I infer the parameters of a free composite-fermion model from tilted-field data for the electron layer at an MgZnO/ZnO interface. The unknowns are the $g$ factor, the polarisation mass $m_p$ and a constant reduction $\Gamma$ of the gap. The readings are made up for this exercise, so the values I obtain belong to the model and are not measured properties of ZnO.

## The data

I use SI units with $e>0$. A field of magnitude $B_t$ is tilted by $\theta$ from the normal, and its perpendicular component is $B=B_t\cos\theta$. The electron density is $n_e$ = 2.50 × 10¹¹ cm⁻², with a relative error $r_n$ = 1 %. The tilt is swept from zero to 60° at fixed $B$, so the filling $\nu=n_eh/(eB)$ stays fixed. Each transition angle has an error $\sigma_\theta$ = 1.0°.

| $\nu$ | $B$ from $n_e$ (T) | Angle of the spin transition |
|---|---|---|
| 4/3 | 7.75 | 26.5° |
| 7/5 | 7.39 | 42.5° |
| 8/5 | 6.46 | none found |

At $\nu=8/5$ I also have the gap $\Delta$, the energy of a well separated quasiparticle and quasihole, with an error $\sigma_\Delta$ = 0.01 meV on each reading.

| Reading $i$ | $B_{t,i}$ (T) | $\Delta_i$ (meV) |
|---|---|---|
| 1 | 6.6 | 0.10 |
| 2 | 7.4 | 0.17 |
| 3 | 8.2 | 0.28 |
| 4 | 9.0 | 0.36 |
| 5 | 11.0 | 0.41 |

I treat all errors as independent standard deviations, take the listed total fields as free of error, and propagate errors to first order. Angles in formulas are in radians.

## The model

My results hold under four premises.

1. The electrons move in a plane at zero temperature and occupy the two spin branches of the lowest orbital Landau level, without mixing with higher levels. The parallel field acts through the Zeeman splitting $E_Z=g\mu_BB_t$, where $\mu_B=e\hbar/(2m_e)$ and $g$ is a positive, isotropic constant.
2. The holes in the filled $\nu=2$ state, of density $\rho=(2-\nu)eB/h$, each bind two flux quanta. The resulting composite fermions feel the field $B^*=B-2\rho h/e=(2\nu-3)B$.
3. The composite fermions are free, with a parabolic dispersion and a mass independent of spin and polarisation. I take $m_p=m_0(B/B_0)^{1/2}$, where $B_0$ = 6.89 T is the perpendicular field at $\nu=3/2$. With this law $\hbar eB/m_p$ scales like the Coulomb energy at one magnetic length.
4. The gap is the distance from the highest filled to the lowest empty composite-fermion level, less $\Gamma$, wherever that difference is positive.

I call "up" the species of lower Zeeman energy, which is a hole in the upper electron spin branch. The composite-fermion polarisation is $P=(\rho_\uparrow-\rho_\downarrow)/\rho$. The filled $\nu=2$ state carries no spin, so the electron polarisation is $P\rho/n_e=P(2-\nu)/\nu$.

## Where the transitions lie

The composite-fermion levels are

$$\varepsilon_{k,\uparrow/\downarrow}=\left(k+\tfrac12\right)\hbar\omega^*\mp\tfrac12E_Z,\qquad \hbar\omega^*=\frac{\hbar e|B^*|}{m_p},\qquad k=0,1,2,\dots$$

Each holds $e|B^*|/h$ particles per unit area, so $n=(2-\nu)/|2\nu-3|$ levels are filled. With $n_\uparrow$ up levels and $n_\downarrow$ down levels filled, $P=(n_\uparrow-n_\downarrow)/n$. Summing the level energies gives the energy per unit area, divided by $e|B^*|/h$:

$$E(n_\uparrow,n_\downarrow)=\tfrac12\hbar\omega^*\left(n_\uparrow^2+n_\downarrow^2\right)-\tfrac12E_Z\left(n_\uparrow-n_\downarrow\right).$$

Moving the top down level into the first empty up level changes this by

$$E(n_\uparrow+1,n_\downarrow-1)-E(n_\uparrow,n_\downarrow)=(n_\uparrow-n_\downarrow+1)\hbar\omega^*-E_Z .$$

The energy is linear in the number of particles moved, so the whole level changes over at once, at

$$E_Z=j\,\frac{\hbar e|B^*|}{m_p},\qquad j=n_\uparrow-n_\downarrow+1. \tag{1}$$

At small $E_Z$ the ground state is $(1,1)$ for $n=2$ and $(2,1)$ for $n=3$. One step polarises either of them fully, so each of my three fillings has a single transition and its index $j$ is unambiguous.

I insert $E_Z=g\mu_BB/\cos\theta$ into (1). The perpendicular field cancels, and the transition angle $\theta_c$ obeys

$$\frac{g\,m_p}{m_e}=2q\cos\theta_c,\qquad q=j\,|2\nu-3|. \tag{2}$$

At fixed density $B/B_0=3/(2\nu)$, and the mass law turns (2) into

$$w\equiv\frac{g\,m_0}{m_e}=a\cos\theta_c,\qquad a=2q\left(\frac{2\nu}{3}\right)^{1/2}. \tag{3}$$

| $\nu$ | $B^*/B$ | Transition | Change of $P$ | $j$ | $q$ | $a$ |
|---|---|---|---|---|---|---|
| 4/3 | −1/3 | $(1,1)\to(2,0)$ | 0 to 1 | 1 | 1/3 | 0.6285 |
| 7/5 | −1/5 | $(2,1)\to(3,0)$ | 1/3 to 1 | 2 | 2/5 | 0.7729 |
| 8/5 | +1/5 | $(1,1)\to(2,0)$ | 0 to 1 | 1 | 1/5 | 0.4131 |

Tilting raises $E_Z$ at fixed $\hbar\omega^*$. A transition is therefore reached by tilting if $w<a$, while for $w>a$ the state is fully polarised already at zero tilt.

## The Fermi sea

At $\nu=3/2$ the effective field vanishes, and each species has the density of states $m_p/(2\pi\hbar^2)$ per unit area. Filling two Fermi discs to the densities $\rho(1\pm P)/2$ gives the energy per particle

$$\frac{\pi\hbar^2\rho}{2m_p}\left(1+P^2\right)-\frac12E_ZP .$$

Its minimum lies at

$$P=\frac{m_pE_Z}{2\pi\hbar^2\rho} \tag{4}$$

until $E_Z$ reaches $2\pi\hbar^2\rho/m_p$, and at $P=1$ beyond that. Here $\rho$ is the hole density $eB_0/(2h)=n_e/3$, and $m_p=m_0$. Substituting these in (4), I find

$$P=\min\left(1,\frac{w}{\cos\theta}\right). \tag{5}$$

Full polarisation sets in at $\cos\theta=w$, which is (3) with $q=1/2$. The discrete levels give the same limit: their last transition has $j=n-1$ and $|2\nu-3|=1/(2n\pm1)$, so $q\to1/2$ as $n\to\infty$.

## What the angles determine

The angles contain $g$ and $m_0$ through the product $w$, so they cannot separate the two. Each angle gives one estimate and, by differentiation of (3), its error:

$$w_i=a_i\cos\theta_i,\qquad \sigma_i=a_i\sin\theta_i\,\sigma_\theta .$$

The relative error is $\sigma_\theta\tan\theta_i$, so the transition at the smaller tilt is the more informative. The density does not enter.

From 4/3 I get $w_1$ = 0.563 ± 0.005, and from 7/5 I get $w_2$ = 0.570 ± 0.009. Minimising $\chi^2=\sum_i(w_i-w)^2/\sigma_i^2$ gives

$$w=\sigma_w^2\sum_i\frac{w_i}{\sigma_i^2},\qquad \sigma_w^{-2}=\sum_i\sigma_i^{-2}.$$

The result is $w$ = 0.564 ± 0.004, with a relative error $r_w$ = 0.76 %. The minimum is $\chi^2=(w_1-w_2)^2/(\sigma_1^2+\sigma_2^2)$ = 0.50 for one degree of freedom, so the two estimates agree within the error of their difference.

This $w$ exceeds $a_{8/5}$, which accounts for the missing transition at 8/5. That transition would need the total field

$$B_c=\frac{\hbar\omega^*}{g\mu_B}=\frac{a_{8/5}}{w}\,B, \tag{6}$$

which is 4.73 T and lies below the perpendicular field of 6.46 T.

## What the gaps add

In the state $(1,1)$ the level distance would be $\hbar\omega^*-E_Z$, which falls with tilt. The readings rise, in agreement with the assignment $(2,0)$. In that state the highest filled level is $(k=1,\uparrow)$, and the lowest empty one is either $(0,\downarrow)$ or $(2,\uparrow)$. Hence

$$\Delta=\min\left(E_Z-\hbar\omega^*,\ \hbar\omega^*\right)-\Gamma .$$

With $b=g\mu_B$ this reads

$$\Delta=\begin{cases}b\,(B_t-B_c)-\Gamma, & B_c<B_t\le 2B_c,\\ b\,B_c-\Gamma, & B_t\ge 2B_c.\end{cases} \tag{7}$$

The kink at $2B_c$ is a crossing of two empty levels and leaves $P$ unchanged. The angles place it at 9.46 T, so readings 1 to 4 lie on the rising branch and reading 5 on the plateau. I fit the first four and keep the fifth as a check.

Let $\bar B$ and $\bar\Delta$ be the means over these four readings, and let $S=\sum_i(B_{t,i}-\bar B)^2$. Least squares gives

$$b=\frac1S\sum_i(B_{t,i}-\bar B)\,\Delta_i ,$$

which is 0.111 meV/T, with $\bar B$ = 7.8 T and $\bar\Delta$ = 0.2275 meV. The three parameters follow in turn:

$$g=\frac{b}{\mu_B},\qquad \frac{m_0}{m_e}=\frac wg,\qquad \Gamma=b\,(\bar B-B_c)-\bar\Delta. \tag{8}$$

## How the errors carry through

Both $b$ and $\bar\Delta$ are linear in the readings. Their variances are $\sigma_b^2=\sigma_\Delta^2/S$ and $\sigma_\Delta^2/4$, and their covariance is proportional to $\sum_i(B_{t,i}-\bar B)=0$. The four quantities $b$, $\bar\Delta$, $w$ and $n_e$ are therefore uncorrelated. Since $B\propto n_e$ at fixed filling, varying (6) and (8) gives

$$\frac{\delta g}{g}=\frac{\delta b}{b},\qquad \frac{\delta m_0}{m_0}=\frac{\delta w}{w}-\frac{\delta b}{b},\qquad \frac{\delta B_c}{B_c}=\frac{\delta n_e}{n_e}-\frac{\delta w}{w},$$

$$\delta\Gamma=(\bar B-B_c)\,\delta b-\delta\bar\Delta-b\,\delta B_c .$$

The relative errors of $g$ and $m_0$ are then $r_g=\sigma_b/b$ and $r_m=(r_g^2+r_w^2)^{1/2}$, and

$$\sigma_\Gamma^2=(\bar B-B_c)^2\sigma_b^2+\frac{\sigma_\Delta^2}{4}+(bB_c)^2\left(r_w^2+r_n^2\right).$$

| Parameter | Value | Error |
|---|---|---|
| $g$ | 1.92 | 0.10 |
| $m_0/m_e$ | 0.294 | 0.015 |
| $\Gamma$ (meV) | 0.114 | 0.019 |

The square roots of the three terms in $\sigma_\Gamma^2$ are 0.017, 0.0050 and 0.0066 meV. The first is the largest; it comes from extending the fitted line from $\bar B$ down to the inaccessible field $B_c$.

The slope error enters $g$ and $m_0$ with opposite signs, so their correlation coefficient is $-r_g/r_m$ = -0.989. Treating them as independent would assign their product an error of 7.1 %, whereas the angles fix it to 0.76 %. I therefore compute polarisations from $w$ directly.

## Checks on the premises

**The plateau.** Eliminating $\Gamma$ between (7) and (8) gives $\Delta_{\rm pl}=\bar\Delta+b\,(2B_c-\bar B)$, with the variance

$$\sigma_{\rm pl}^2=(2B_c-\bar B)^2\sigma_b^2+\frac{\sigma_\Delta^2}{4}+(2bB_c)^2\left(r_w^2+r_n^2\right).$$

The prediction is 0.413 ± 0.017 meV, and reading 5 is 0.41 meV, within one standard deviation of it. A line continued without the kink would give 0.58 meV.

The total field $B_t$ rises with tilt at the fixed perpendicular field $B$ = 6.46 T, and I plot the gap (7) at $\nu=8/5$ against it, together with the five readings. Readings 1 to 4 fix the rising line, while the transition angles place the kink at $2B_c$ = 9.46 T. Reading 5, which enters neither fit, lies on the plateau and well below the continued line.

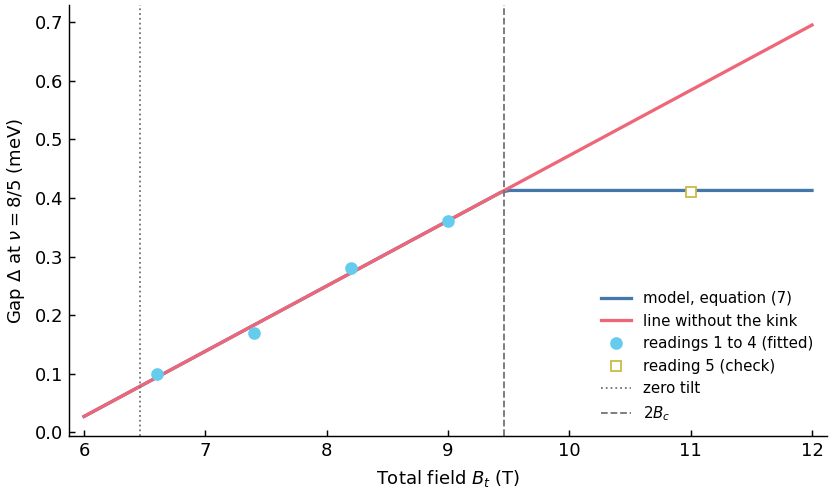

**The mass law.** I can recast this comparison as a determination of the exponent in $m_p\propto B^s$. The fitted line reaches the level of reading 5 at $B_k=\bar B+(\Delta_5-\bar\Delta)/b$, with

$$\sigma_k^2=\frac{\tfrac54\sigma_\Delta^2+(B_k-\bar B)^2\sigma_b^2}{b^2}.$$

This gives $B_k$ = 9.44 ± 0.13 T. At the kink $E_Z=2\hbar\omega^*$, so $gm_p/m_e=\tfrac45B/B_k$ at 8/5. At 4/3, equation (2) gives $gm_p/m_e=\tfrac23\cos\theta_1$. The two perpendicular fields stand in the ratio 6/5, and therefore

$$s=\frac{\ln\left[5B_k\cos\theta_1/(6B)\right]}{\ln(6/5)},\qquad \sigma_s=\frac{\left[\sigma_\theta^2\tan^2\theta_1+(\sigma_k/B_k)^2+r_n^2\right]^{1/2}}{\ln(6/5)},$$

where $B$ is the field at 8/5. I find $s$ = 0.47 ± 0.10. This agrees with 1/2 within the error and lies more than four standard deviations from a constant mass. The errors I quote for $w$, $m_0$ and $\Gamma$ are conditional on $s=1/2$.

**The order of the electron levels.** Premise 1 requires the upper spin branch of the lowest orbital level to lie below the lower branch of the next one. This means $E_Z<\hbar eB/m_b$, with the band mass $m_b$ = 0.24 $m_e$ of ZnO (compiled value, Karazhanov 2005). The ratio of the two energies is $gm_b/(2m_e\cos\theta)$. At the largest tilt it is 0.46, so the order holds throughout the sweep.

## Predictions

By (5), the Fermi sea at $\nu=3/2$ has $P$ = 0.564 ± 0.004 at zero tilt, which corresponds to an electron polarisation of 0.188. It becomes fully polarised at $\theta_F=\arccos w$, with the error $\sigma_w/\sqrt{1-w^2}$. This gives $\theta_F$ = 55.7° ± 0.3°, beyond which the electron polarisation stays at 1/3.

If $g$ and the law $m_p\propto B^{1/2}$ carry over to other densities, then $w\propto n_e^{1/2}$. The transition at 8/5 can then be reached by tilting at densities below

$$n_c=n_e\left(\frac{a_{8/5}}{w}\right)^2,$$

whose relative error is $(r_n^2+4r_w^2)^{1/2}$. For these data $n_c$ = 1.34 × 10¹¹ cm⁻², with an error of 1.8 %.